\section*{Gap and stencil order from the convergence rate of an eigensolver}

\subsection*{Problem}

A fixed one-particle Hamiltonian $H=T+V$ models a periodic cell of MgO at the $\Gamma$ point. Its occupied states are found by unpreconditioned steepest descent. Each run yields $N$, the number of iterations per tenfold reduction of the residual norm in the late stage of convergence. The data below are made for this exercise. The values of $N$ have independent standard errors $\sigma_N=2$; the cutoffs and the spacing carry no error.

\begin{center}
\begin{tabular}{clc}
run $k$ & discretisation & $N_k$\\
\hline
1 & plane waves, $E_{\rm cut}=E_1=80$ Ry & 272\\
2 & plane waves, $E_{\rm cut}=E_2=120$ Ry & 404\\
3 & cubic grid, $h=0.35$ bohr, central stencil of unknown order $2p$ & 535
\end{tabular}
\end{center}

(a) Find the largest kinetic eigenvalue $e_{\max}$ of each discretisation. (b) Relate it to the condition number $\kappa$ and to $N$. (c) Infer the gap $\Delta$, the offset $W$ between the spectral width of $H$ and $e_{\max}$, and the stencil order. (d) Propagate the errors. (e) Predict the iteration counts of steepest descent and conjugate gradients under refinement.

Formulas are in Hartree atomic units, with $T=-\tfrac12\nabla^2$ and 1 Ry $=\tfrac12$ hartree. The model assumes the following.
\begin{itemize}
\item $V$ is Hermitian and bounded, and $\Delta>0$ and $W$ are the same for all discretisations.
\item The cell is large enough for the highest plane-wave kinetic energy to be set equal to $E_{\rm cut}$. The grid has an even number of points along each axis.
\item Each run uses its optimal fixed step. Its error is small enough for linearisation and contains the slowest modes.
\end{itemize}

\subsection*{(a) Top of the kinetic spectrum}

A plane wave of wave vector $\mathbf G$ has kinetic energy $G^2/2$ and is kept if this does not exceed the cutoff, so
\begin{equation}
e_{\max}=E_{\rm cut}\qquad\text{(plane waves)}.
\end{equation}

On the grid, the second difference $f_{l+1}-2f_l+f_{l-1}$ multiplies the wave $f_l=e^{il\theta}$, $|\theta|\le\pi$, by $-s^2$, where $s=2\sin(\theta/2)$. The operator $h^2\,d^2/dx^2$ multiplies it by $-\theta^2$. The series of the squared arcsine connects the two:
\begin{equation}
\theta^2=4\arcsin^2\frac s2=\sum_{j=1}^{\infty}\frac{2\,s^{2j}}{j^2\binom{2j}{j}}.
\label{eq:series}
\end{equation}
Truncation after $p$ terms gives a symmetric stencil of $2p+1$ points with relative error $O(\theta^{2p})$, which is the central stencil of order $2p$. All coefficients are positive, so the truncated sum is largest at $\theta=\pi$, $s=2$, a wave that the even grid supports. The three axes contribute equally, and $T$ carries a factor $\tfrac12$:
\begin{equation}
e_{\max}=\frac{3c_p}{2h^2},\qquad c_p=\sum_{j=1}^{p}\frac{2\cdot4^j}{j^2\binom{2j}{j}}.
\label{eq:grid}
\end{equation}
Here $c_1=4$, and by \eqref{eq:series} at $s=2$ the $c_p$ increase towards $\pi^2$. Hence
\begin{equation}
e_{\max}=\frac{6}{h^2}\quad(p=1),\qquad e_{\max}\to\frac{3\pi^2}{2h^2}\quad(p\to\infty).
\end{equation}
The cutoff sphere touches the faces of the cube of grid wave vectors when $E_{\rm cut}=\pi^2/(2h^2)$, which for run 1 means $h=0.351$ bohr. On such a matched grid $e_{\max}/E_{\rm cut}=3c_p/\pi^2$ rises with $p$ from $12/\pi^2$ towards 3.

\subsection*{(b) Condition number and convergence rate}

Let $\psi_i$ be the occupied and $\psi_a$ the empty eigenvectors of $H$, with eigenvalues $\varepsilon_i$ and $\varepsilon_a$. Write the trial orbitals, the columns of $\Phi$, as $\phi_i=\psi_i+\sum_a x_{ai}\psi_a$. Expanding the inverse overlap matrix gives
\begin{equation}
\operatorname{tr}\left[(\Phi^\dagger\Phi)^{-1}\Phi^\dagger H\Phi\right]=\sum_i\varepsilon_i+\sum_{a,i}\lambda_{ai}|x_{ai}|^2+O(x^4),\qquad \lambda_{ai}=\varepsilon_a-\varepsilon_i.
\label{eq:quad}
\end{equation}
The smallest $\lambda_{ai}$ is the gap $\Delta$. The largest is the spectral width of $H$, written $\lambda_{\max}=e_{\max}+W$. The spectrum of $T$ runs from 0 to $e_{\max}$, so by Weyl's inequalities $|W|$ is at most the spectral width of $V$. The condition number of the quadratic form is
\begin{equation}
\kappa=\frac{e_{\max}+W}{\Delta}.
\label{eq:kappa}
\end{equation}

The residual $H\Phi-\Phi(\Phi^\dagger\Phi)^{-1}\Phi^\dagger H\Phi$ has the components $\lambda_{ai}x_{ai}$ to first order. Subtracting $\tau$ times the residual from $\Phi$ multiplies $x_{ai}$ by $1-\tau\lambda_{ai}$. The largest modulus of these factors is least when $1-\tau\Delta=\tau\lambda_{\max}-1$, that is for $\tau=2/(\Delta+\lambda_{\max})$. It then equals
\begin{equation}
q=\frac{\kappa-1}{\kappa+1}.
\end{equation}
The modes with this modulus dominate the late stage, so $q^N=1/10$. Solving for $\kappa$ gives
\begin{equation}
\kappa=\coth\frac{\ln10}{2N}.
\label{eq:invert}
\end{equation}

\subsection*{(c) Inversion}

Equation \eqref{eq:invert} yields $\kappa_1=236.3$, $\kappa_2=350.9$ and $\kappa_3=464.7$. By \eqref{eq:kappa}, the two plane-wave runs fix the straight line $e_{\max}=\kappa\Delta-W$:
\begin{equation}
\Delta=\frac{E_2-E_1}{\kappa_2-\kappa_1}=4.75\ \text{eV},\qquad W=\kappa_1\Delta-E_1=33\ \text{eV}.
\label{eq:line}
\end{equation}
The top of the kinetic spectrum in run 3 lies on the same line:
\begin{equation}
e_3=E_1+t\,(E_2-E_1),\qquad t=\frac{\kappa_3-\kappa_1}{\kappa_2-\kappa_1}.
\label{eq:e3}
\end{equation}
With $t=1.99$ this is $e_3=159.7$ Ry, or 79.85 hartree. Equation \eqref{eq:grid} turns it into the stencil constant $c=2h^2e_3/3=6.52$, which part (d) compares with the $c_p$.

\subsection*{(d) Errors}

Errors are propagated to first order. Differentiating \eqref{eq:invert} gives the independent standard errors of the $\kappa_k$,
\begin{equation}
\sigma_k=\frac{(\kappa_k^2-1)\ln10}{2N_k^2}\,\sigma_N,
\end{equation}
which come to 1.74 for each run. Differentiating \eqref{eq:line} and \eqref{eq:e3}, with $D=\kappa_2-\kappa_1$, gives
\begin{align}
\delta\Delta&=\frac{\Delta}{D}\,(\delta\kappa_1-\delta\kappa_2),\\
\delta W&=\frac{\Delta}{D}\,(\kappa_2\,\delta\kappa_1-\kappa_1\,\delta\kappa_2),\\
\delta e_3&=\Delta\,[\delta\kappa_3-(1-t)\,\delta\kappa_1-t\,\delta\kappa_2].
\end{align}
Independent contributions add in quadrature:
\begin{align}
\sigma_\Delta&=\frac{\Delta}{D}\sqrt{\sigma_1^2+\sigma_2^2}=0.10\ \text{eV},\\
\sigma_W&=\frac{\Delta}{D}\sqrt{\kappa_2^2\sigma_1^2+\kappa_1^2\sigma_2^2}=30\ \text{eV},\\
\sigma_c&=\frac{2h^2\Delta}{3}\sqrt{\sigma_3^2+(1-t)^2\sigma_1^2+t^2\sigma_2^2}=0.06.
\end{align}
The gap is determined to 2.1 per cent. The offset lies within two standard errors of zero, so the data do not fix its sign at that level.

The candidates nearest to $c$ are:
\begin{center}
\begin{tabular}{cccc}
$p$ & order & $c_p$ & $|c-c_p|/\sigma_c$\\
\hline
3 & 6 & 6.044 & 7.9\\
4 & 8 & 6.502 & 0.3\\
5 & 10 & 6.827 & 5.1
\end{tabular}
\end{center}
The value $c_4$ agrees within one standard error, while both neighbours are more than four away. Since $c_p$ is monotonic, the remaining orders are farther still. \textbf{Run 3 used the eighth-order stencil.}

The largest kinetic eigenvalue $e_{\max}$ is varied in the plot, which shows $\kappa$ along the straight line through runs 1 and 2, with $\Delta=4.75$ eV and $W=33$ eV held fixed. The vertical lines mark $e_{\max}$ for the stencils of order 6, 8 and 10 at $h=0.35$ bohr. The sloping line reaches the level $\kappa_3=464.7$ of run 3 at $e_3=159.7$ Ry, next to the eighth-order value of 159.2 Ry and well apart from the other two.

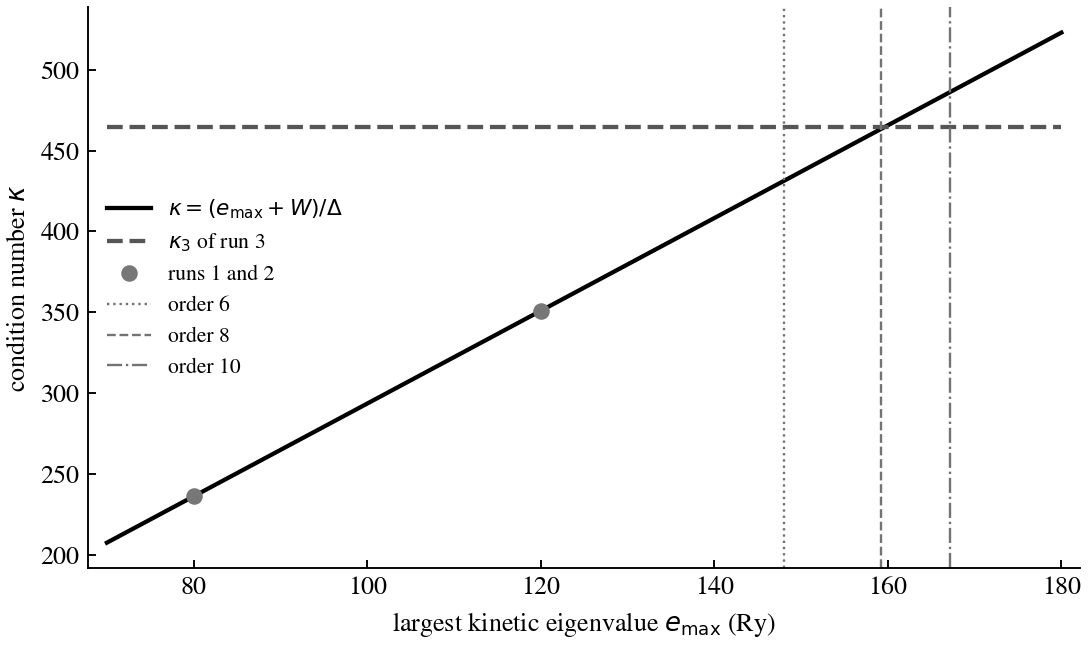

A systematic factor common to all three $\kappa_k$ divides $\Delta$ by that factor. It cancels from $W$ and $t$, and therefore leaves the inferred order unchanged.

The compiled band gap of MgO, 7.83 eV (listed by Miglio 2020), would give $D=69.5$ if used for $\Delta$. The data give $D=114.7\pm2.5$, more than ten standard errors higher, so that value does not describe these runs. The inferred $\Delta=(4.75\pm0.10)$ eV is a parameter of the model Hamiltonian behind the made-up data.

\subsection*{(e) Iteration counts}

Measure the error by the norm $(\sum\lambda_{ai}|x_{ai}|^2)^{1/2}$ and require a reduction by $d$ decades. In $m$ steps, steepest descent multiplies this norm by at most $q^m$. For conjugate gradients on the positive definite quadratic form in \eqref{eq:quad}, the Chebyshev bound gives at most $2[(\sqrt\kappa-1)/(\sqrt\kappa+1)]^m$. It is therefore sufficient that $m$ reach
\begin{align}
m_{\rm SD}&=\frac{d\ln10}{\ln[(\kappa+1)/(\kappa-1)]}\simeq\frac{\kappa}{2}\,d\ln10,\\
m_{\rm CG}&=\frac{\ln2+d\ln10}{\ln[(\sqrt\kappa+1)/(\sqrt\kappa-1)]}\simeq\frac{\sqrt\kappa}{2}\,(\ln2+d\ln10),
\end{align}
where the last forms hold as $\kappa\to\infty$. In that limit the relative error of $m_{\rm SD}$ equals that of $\kappa$, and the relative error of $m_{\rm CG}$ is half as large.

The errors of $\Delta$ and $W$ are correlated because both come from runs 1 and 2. A prediction for a given $e_{\max}$ is therefore written in the independent quantities:
\begin{equation}
\kappa=(1-u)\kappa_1+u\kappa_2,\qquad \sigma_\kappa^2=(1-u)^2\sigma_1^2+u^2\sigma_2^2,\qquad u=\frac{e_{\max}-E_1}{E_2-E_1}.
\end{equation}
For $d=6$ and the spacing $h$ of run 3, with counts rounded to the nearest integer:
\begin{center}
\begin{tabular}{lcccc}
discretisation & $e_{\max}$ (Ry) & $\kappa$ & $m_{\rm SD}$ & $m_{\rm CG}$\\
\hline
plane waves, run 1 & 80 & $236.3\pm1.7$ & 1632 & 111\\
order 2, spacing $h$ & 98.0 & $287.7\pm1.2$ & 1988 & 123\\
order 8, spacing $h$ & 159.2 & $463.3\pm3.8$ & 3201 & 156\\
order 8, spacing $h/2$ & 636.9 & $1832\pm33$ & 12658 & 310
\end{tabular}
\end{center}

For $e_{\max}\gg|W|$ and $e_{\max}\gg\Delta$, equation \eqref{eq:kappa} gives $\kappa\simeq e_{\max}/\Delta\gg1$. With plane waves, $m_{\rm SD}$ then grows as $E_{\rm cut}/\Delta$ and $m_{\rm CG}$ as $\sqrt{E_{\rm cut}/\Delta}$. On a grid of fixed stencil order they grow as $1/h^2$ and $1/h$. In the table, halving the spacing multiplies $m_{\rm SD}$ by 3.95 and $m_{\rm CG}$ by 1.99, against the limiting factors 4 and 2.